# The gradient of an inert carrier with zero net flux

A reactant A diffuses through a carrier gas C to a surface. There it deposits a solid and releases $\nu$ molecules of a gaseous product B for each molecule consumed. The carrier is neither consumed nor produced. We derive how its mole fraction varies between the surface and the bulk gas, and find the value of $\nu$ at which it is uniform.

At each **Predict**, write down an answer before reading on. The lines that follow work it out.

## 1. Premises and conventions

The surface is the plane $z=0$. A film of gas fills $0<z<\delta$, and its outer edge $z=\delta$ adjoins the bulk gas. Species $i$ has mole fraction $x_i$, mean velocity $u_i$ relative to the surface, and molar flux

$$N_i=c\,x_i u_i ,$$

where $c$ is the total molar concentration. **Velocities, fluxes and forces are positive when they point away from the surface.** A subscript $0$ marks a value at the surface and a subscript $\delta$ a value in the bulk.

1. The gas is an ideal mixture of A, B and C, treated as a continuum, with $x_A+x_B+x_C=1$.
2. The temperature $T$ and pressure $p$ are uniform. Hence $c=p/RT$ is uniform, with $R$ the gas constant. No external force acts.
3. The state is steady, the fluxes are normal to the surface, and nothing varies parallel to it.
4. No reaction takes place in the gas. At the surface, which is treated as stationary, the reaction $\mathrm{A(g)}\to\text{solid}+\nu\,\mathrm{B(g)}$ consumes $J$ moles of A per unit area and time, with $J>0$ and $\nu>0$.
5. The carrier neither reacts at the surface nor passes through it.
6. The bulk composition is prescribed, with $x_{A,\delta}>0$ and $x_{C,\delta}>0$.
7. Diffusion obeys the Stefan–Maxwell equations. Their binary coefficients $D_{ij}=D_{ji}$ are positive and independent of composition, so by premise 2 they are constant across the film.

We treat $J$ as given, so no surface rate law is needed. Section 7 finds the largest $J$ that the film can deliver.

## 2. The three fluxes

> **Predict.** The carrier flux is zero at the surface. Can it be different from zero farther out in the film?

With no reaction in the gas, conservation of species $i$ reads

$$\frac{\partial (c x_i)}{\partial t}+\frac{\partial N_i}{\partial z}=0 .$$

The time derivative vanishes in the steady state. Each flux is therefore independent of $z$ and equals its value at the surface. There A arrives, B leaves, and C does neither:

$$N_A=-J,\qquad N_B=\nu J,\qquad N_C=0 . \tag{1}$$

The carrier is thus at rest throughout the film. The mixture as a whole has the total molar flux

$$N=N_A+N_B+N_C=(\nu-1)J . \tag{2}$$

For $\nu>1$ there is a net molar flow away from the surface, for $\nu<1$ there is one toward it, and for $\nu=1$ there is none.

> **Predict.** Equation (2) singles out $\nu=1$. Is that also the condition for a uniform carrier mole fraction? Keep your answer for Section 5.

## 3. The force balance on each species

The Stefan–Maxwell equations balance forces per unit volume. Species $j$ exerts on species $i$ a friction force proportional to their relative velocity:

$$f_{ij}=\frac{p\,x_i x_j}{D_{ij}}\,(u_j-u_i). \tag{3}$$

A small $D_{ij}$ means strong friction. The other force on species $i$ is $-dp_i/dz$, where $p_i=x_i p$ is its partial pressure. Setting the sum of the forces to zero gives

$$\frac{dp_i}{dz}=\sum_{j\ne i}f_{ij}. \tag{4}$$

Because $p$ is uniform, $dp_i/dz=p\,dx_i/dz$, and $p$ cancels between the two sides. Multiply by $c$ and use the definition of the fluxes in the form $c\,x_i x_j(u_j-u_i)=x_iN_j-x_jN_i$. The result is

$$c\,\frac{dx_i}{dz}=\sum_{j\ne i}\frac{x_iN_j-x_jN_i}{D_{ij}} . \tag{5}$$

Two checks follow at once. First, in a binary mixture with $N_j=-N_i$ and $x_i+x_j=1$, equation (5) becomes $N_i=-cD_{ij}\,dx_i/dz$. This is Fick's law, with the flux running down the gradient, which confirms the sign.

Second, $f_{ij}=-f_{ji}$, so the right-hand sides of (5) add to zero when summed over all species. That agrees with the mole fractions adding to one, and it leaves two independent equations for our three species.

## 4. The equation for the carrier

> **Predict.** Write (5) for $i=C$. There are four terms on the right. Which survive, and do they contain $x_A$ or $x_B$?

Written in full, the equation is

$$c\,\frac{dx_C}{dz}=\frac{x_CN_A-x_AN_C}{D_{CA}}+\frac{x_CN_B-x_BN_C}{D_{CB}} .$$

The two terms that contain $x_A$ and $x_B$ are multiplied by $N_C$, so they vanish. Inserting the other two fluxes from (1) leaves

$$c\,\frac{dx_C}{dz}=x_C\,J\left(\frac{\nu}{D_{CB}}-\frac{1}{D_{CA}}\right). \tag{6}$$

This equation is closed: it can be solved without knowing the profiles of A and B. The reason lies in (3). With $u_C=0$, the friction that species $j$ exerts on the carrier depends on the product $x_ju_j=N_j/c$, which (1) fixes. Where A is scarce it moves correspondingly faster, and its drag per mole of carrier is unchanged.

Using $p/c=RT$, the two friction forces on the carrier are

$$f_{CA}=-\frac{RT\,x_C\,J}{D_{CA}},\qquad f_{CB}=+\frac{RT\,x_C\,\nu J}{D_{CB}} . \tag{7}$$

The incoming reactant drags the carrier toward the surface, and the outgoing product drags it away. Since the carrier stays at rest, a gradient of its partial pressure must balance whatever is left of these two forces.

> **Predict.** What shape does $x_C(z)$ have: linear, exponential, or something that depends on $D_{AB}$?

Equation (6) is linear and homogeneous in $x_C$, with a constant coefficient. Define the dimensionless number

$$\Phi=\frac{J\delta}{c}\left(\frac{\nu}{D_{CB}}-\frac{1}{D_{CA}}\right), \tag{8}$$

so that (6) reads $dx_C/dz=(\Phi/\delta)\,x_C$. By the product rule, $x_C\,e^{-\Phi z/\delta}$ then has zero derivative and equals its value at $z=\delta$. Therefore

$$x_C(z)=x_{C,\delta}\,\exp\!\left[-\Phi\left(1-\frac{z}{\delta}\right)\right]. \tag{9}$$

The profile is exponential and positive throughout the film, and at given $J$ it does not contain $D_{AB}$. Set $z=0$ and take the logarithm to obtain the main result:

$$\boxed{\;\ln\frac{x_{C,\delta}}{x_{C,0}}=\frac{J\delta}{c}\left(\frac{\nu}{D_{CB}}-\frac{1}{D_{CA}}\right)\;} \tag{10}$$

The factor $J\delta/c$ has the dimension of a diffusion coefficient, so the right-hand side is a pure number. A positive $\Phi$ means that the carrier is depleted at the surface, and a negative $\Phi$ means that it is enriched there.

## 5. When the gradient vanishes

> **Predict.** Set the right-hand side of (6) to zero and solve for $\nu$. Compare with your answer from Section 2.

Since $x_C$ and $J$ are positive, the gradient vanishes if and only if the bracket does. This happens at

$$\boxed{\;\nu=\nu_*\equiv\frac{D_{CB}}{D_{CA}}\;} \tag{11}$$

The bracket does not depend on $z$, so the gradient then vanishes across the whole film, whatever the value of $J$. In terms of $\nu_*$, equations (8) and (7) become

$$\Phi=\frac{J\delta}{c\,D_{CB}}\,(\nu-\nu_*),\qquad \frac{|f_{CB}|}{|f_{CA}|}=\frac{\nu}{\nu_*}. \tag{12}$$

There are three cases.

- For $\nu<\nu_*$ the drag of the reactant is the larger, and the carrier is enriched at the surface.
- For $\nu=\nu_*$ the two drags cancel, and the carrier is uniform.
- For $\nu>\nu_*$ the drag of the product is the larger, and the carrier is depleted at the surface.

The condition $\nu=1$ balances the numbers of molecules moving in and out. The condition $\nu=\nu_*$ balances the forces they exert on the carrier, with each flux weighted by its own friction factor $1/D_{Cj}$. The two conditions coincide if and only if $D_{CA}=D_{CB}$. At $\nu=1$, equation (10) gives

$$\ln\frac{x_{C,\delta}}{x_{C,0}}=\frac{J\delta}{c}\left(\frac{1}{D_{CB}}-\frac{1}{D_{CA}}\right).$$

If the two coefficients differ, the carrier thus has a gradient although neither it nor the mixture as a whole has a net molar flux.

## 6. Can one Fick coefficient describe the carrier?

Split the carrier flux into a part carried by the net molar flow and a diffusive part $j_C$ measured relative to that flow:

$$N_C=x_CN+j_C .$$

This equation defines $j_C$. With $N_C=0$ and $N$ from (2),

$$j_C=-x_C(\nu-1)J . \tag{13}$$

The diffusive flux cancels the convective one, as it must for a species at rest.

> **Predict.** Suppose we postulate $j_C=-cD\,dx_C/dz$ with one constant, positive $D$. At which $\nu$ does this postulate make the gradient vanish?

Combining the postulate with (13) gives $c\,dx_C/dz=x_C(\nu-1)J/D$. This has the form of (6), and the same integration yields

$$\left.\ln\frac{x_{C,\delta}}{x_{C,0}}\right|_{\text{Fick}}=\frac{J\delta}{c}\,\frac{\nu-1}{D}. \tag{14}$$

The postulate puts the zero at $\nu=1$. If $D_{CA}=D_{CB}=D$, equations (10) and (14) are identical. Otherwise we can ask which value $D_{\text{eff}}$ of $D$ would make them agree. Equating (14) with $\Phi$ in (12), for $\nu$ different from both $1$ and $\nu_*$, gives

$$D_{\text{eff}}=D_{CB}\,\frac{\nu-1}{\nu-\nu_*}. \tag{15}$$

When $\nu$ lies between $1$ and $\nu_*$, the numerator and denominator have opposite signs and $D_{\text{eff}}$ is negative. In that interval the diffusive flux of the carrier points toward higher carrier mole fraction, and no positive $D$ in (14) reproduces the sign of (10).

For $\nu_*>1$, equations (2), (12) and (13) give the following directions.

| Range of $\nu$ | Net molar flux $N$ | Diffusive flux $j_C$ | Carrier is richer |
|---|---|---|---|
| $\nu<1$ | toward the surface | away from the surface | at the surface |
| $\nu=1$ | zero | zero | at the surface |
| $1<\nu<\nu_*$ | away from the surface | toward the surface | at the surface |
| $\nu=\nu_*$ | away from the surface | toward the surface | nowhere (uniform) |
| $\nu>\nu_*$ | away from the surface | toward the surface | in the bulk |

The second row has a gradient without a diffusive flux. The fourth has a diffusive flux without a gradient.

## 7. The other two species and the allowed range of J

> **Predict.** For $\nu<\nu_*$, equation (10) would give $x_{C,0}>1$ at large enough $J$. What prevents this?

To answer, we need the profile of the reactant. Write (5) for A and for B, and insert the fluxes (1):

$$c\,\frac{dx_A}{dz}=J\left(\frac{\nu x_A+x_B}{D_{AB}}+\frac{x_C}{D_{CA}}\right),$$

$$c\,\frac{dx_B}{dz}=-J\left(\frac{\nu x_A+x_B}{D_{AB}}+\frac{\nu x_C}{D_{CB}}\right).$$

The terms in $D_{AB}$ cancel in the sum, which is the negative of (6), as required. At $\nu=\nu_*$ the sum is zero, so the fall in $x_A$ toward the surface is matched point by point by the rise in $x_B$.

Introduce the depth $s=1-z/\delta$, which runs from $0$ in the bulk to $1$ at the surface, and the three positive numbers

$$a=\frac{J\delta}{cD_{CA}},\qquad b=\frac{J\delta}{cD_{CB}},\qquad g=\frac{J\delta}{cD_{AB}} .$$

Then $\Phi=\nu b-a$, and because $d/ds=-\delta\,d/dz$,

$$\frac{dx_A}{ds}=-g(\nu x_A+x_B)-a\,x_C,\qquad \frac{dx_B}{ds}=g(\nu x_A+x_B)+\nu b\,x_C . \tag{16}$$

In the first equation, eliminate $x_B=1-x_A-x_C$ and insert $x_C=x_{C,\delta}e^{-\Phi s}$ from (9). With the abbreviation $\kappa=(\nu-1)g$,

$$\frac{dx_A}{ds}+\kappa x_A=-g-(a-g)\,x_{C,\delta}\,e^{-\Phi s}.$$

> **Predict.** Which factor turns the left-hand side into a single derivative?

Multiplying by $e^{\kappa s}$ turns it into $d(e^{\kappa s}x_A)/ds$. Integrate from $0$ to $s$ and divide by the same factor:

$$x_A(s)=e^{-\kappa s}\left[x_{A,\delta}-g\,\frac{e^{\kappa s}-1}{\kappa}-(a-g)\,x_{C,\delta}\,\frac{e^{(\kappa-\Phi)s}-1}{\kappa-\Phi}\right]. \tag{17}$$

If $\kappa$ or $\kappa-\Phi$ is zero, the corresponding fraction is replaced by its limit, $s$. The product profile follows from $x_B=1-x_A-x_C$.

Now follow the solution inward from the bulk. By (9), $x_C$ stays positive. By (16), $x_B$ rises as long as $x_A$ is not negative. Meanwhile $x_A$ falls at the rate $\nu g\,x_A+g\,x_B+a\,x_C$. This rate is a weighted mean of $\nu g$, $g$ and $a$, so it is at least as large as the smallest of them. Continued far enough in $s$, the solution therefore reaches $x_A=0$, and up to that point all three fractions lie between $0$ and $1$.

Since $a$, $b$ and $g$ are all proportional to $J$, the solution depends on $J$ and $s$ through the product $Js$. Raising $J$ moves the first zero of $x_A$ to smaller $s$. Let $J_{\max}$ be the flux at which this zero lies at the surface, $s=1$. A larger flux would make $x_A$ negative inside the film. This answers the question: the reactant runs out before $x_{C,0}$ can reach one.

Equations (10) and (11) therefore hold under premises 1 to 7 for

$$0<J\le J_{\max}.$$

## 8. Numerical illustration: germane in argon

Take the surface reaction

$$\mathrm{GeH_4(g)}\to\mathrm{Ge(s)}+2\,\mathrm{H_2(g)}$$

in argon carrier gas at 700 K. Thus A is GeH₄, B is H₂, C is Ar and $\nu=2$. The given conditions are a pressure of 10 kPa, a germane mole fraction of 0.1 in the bulk with no hydrogen there, and a flux $J$ of 0.005 mol m⁻² s⁻¹. The film thickness is assumed to be 10 mm.

We model the molecules as rigid spheres, with assumed diameters $\sigma_A$, $\sigma_B$ and $\sigma_C$ of 0.45, 0.30 and 0.35 nm. Their masses are given as 76.66, 2.016 and 39.95 amu. The results below rest on the assumed parameters and belong to this model.

The model's binary coefficients are those of the first Chapman–Enskog approximation for a dilute gas of rigid spheres:

$$D_{ij}=\frac{3}{8\,n\,\sigma_{ij}^2}\sqrt{\frac{k_BT}{2\pi\mu_{ij}}}. \tag{18}$$

Here $k_B$ is the Boltzmann constant, $n=p/k_BT$ is the number density, $\sigma_{ij}=(\sigma_i+\sigma_j)/2$ is the collision diameter, and $\mu_{ij}=m_im_j/(m_i+m_j)$ is the reduced mass of molecules with masses $m_i$ and $m_j$.

> **Predict.** Two molecules leave the surface for each one that arrives, so the net molar flow is outward. Is the carrier depleted or enriched at the surface?

The sign is decided by comparing $\nu$ with $\nu_*$. From (11) and (18),

$$\nu_*=\sqrt{\frac{\mu_{CA}}{\mu_{CB}}}\left(\frac{\sigma_{CA}}{\sigma_{CB}}\right)^2 .$$

The mass factor is 3.70 and the size factor is 1.51, so $\nu_*$ is 5.60. Hence $1<\nu<\nu_*$, which is the third row of the table in Section 6: the carrier is **enriched** at the surface. The mass factor by itself exceeds 2, so within the rigid-sphere model this conclusion holds for any diameters with $\sigma_A\ge\sigma_B$.

For the size of the effect we need the concentration $c$, which is 1.72 mol m⁻³. The factor $J\delta/c$ is then 0.291 cm² s⁻¹, and (18) gives the following values.

| Pair | $D_{ij}$ (cm² s⁻¹) | Symbol for $J\delta/cD_{ij}$ | Value |
|---|---|---|---|
| Ar and GeH₄ | 4.25 | $a$ | 0.0684 |
| Ar and H₂ | 23.8 | $b$ | 0.0122 |
| GeH₄ and H₂ | 17.7 | $g$ | 0.0164 |

The exponent $\Phi=2b-a$ is -0.0440. By (10), the ratio $x_{C,0}/x_{C,\delta}=e^{-\Phi}$ is 1.045. Equations (9) and (17) give the composition across the film.

| Position | $x_A$ (GeH₄) | $x_B$ (H₂) | $x_C$ (Ar) |
|---|---|---|---|
| Bulk, $z=\delta$ | 0.1000 | 0 | 0.9000 |
| Middle, $z=\delta/2$ | 0.0674 | 0.0125 | 0.9200 |
| Surface, $z=0$ | 0.0346 | 0.0249 | 0.9405 |

From bulk to surface the germane fraction falls by 0.0654, while the hydrogen fraction rises by the smaller amount 0.0249. The carrier makes up the difference. Its partial pressure is higher at the surface by 405 Pa, which balances the net inward friction on the carrier in the film. By (12), the inward drag of the germane is 2.80 times the outward drag of the hydrogen.

We must still check that the film can deliver the chosen flux. Here $a>g$, so the bracket in (17) decreases steadily as $Js$ grows and has a single zero. Solving $x_A=0$ at $s=1$ gives a $J_{\max}$ of 0.00762 mol m⁻² s⁻¹. The chosen flux is 0.66 of this limit and lies in the allowed range.

> **Predict.** What would the single-coefficient formula (14) give for this film, with $D=D_{CA}$?

With $\nu=2$ its right-hand side equals $a$, which is positive. It would put the carrier fraction at the surface at 0.840, below the bulk value of 0.900, whereas the Stefan–Maxwell result is 0.940. To reproduce that result, (15) requires a negative $D_{\text{eff}}$ of −6.61 cm² s⁻¹.

In this model the mixture flows away from the surface at a molar-average velocity $N/c$ of 2.91 mm s⁻¹, yet the carrier is enriched at the surface. A uniform carrier would require 5.60 molecules of hydrogen to leave for each molecule of germane that arrives, and the reaction supplies 2.

The carrier mole fraction at the surface, $x_{C,0}$, is plotted against $\nu$ from the Stefan–Maxwell result (10) and from the Fick formula (14) with $D=D_{CA}$, with $J\delta/c$, the binary coefficients and the bulk composition held at the values of this example. The Fick curve crosses the bulk value of 0.900 at $\nu=1$, whereas the Stefan–Maxwell curve stays above it until $\nu_*$, which is 5.60. Between the two crossings, where the germane reaction lies, the single coefficient predicts depletion although the carrier is enriched.

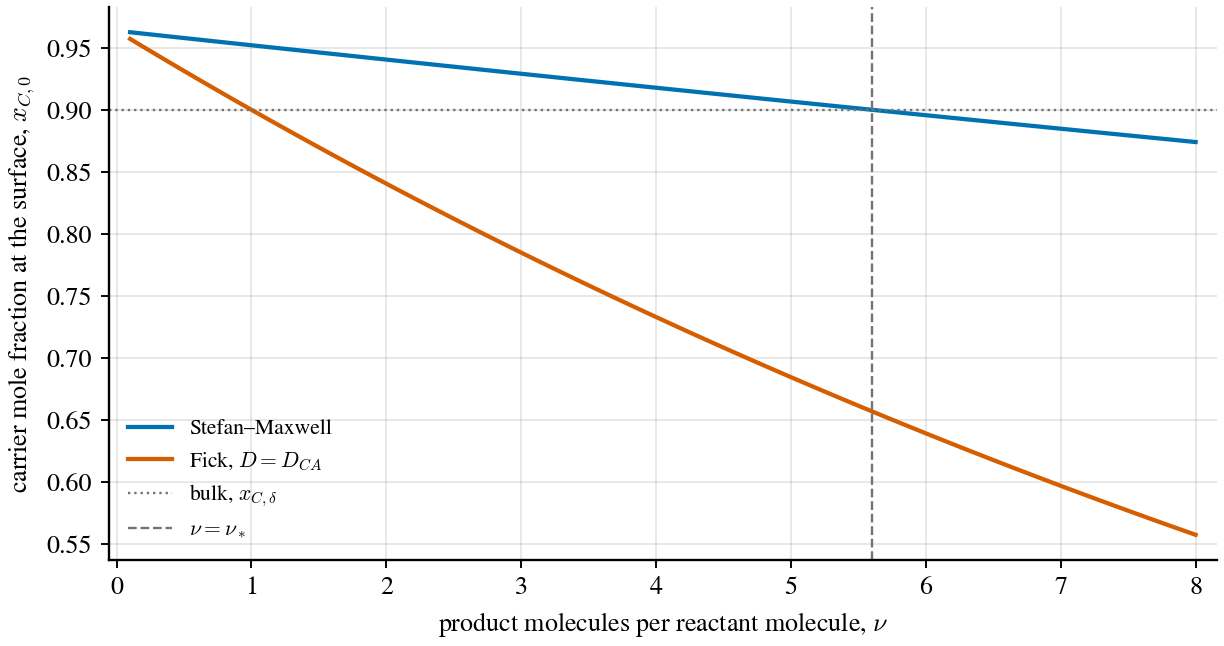

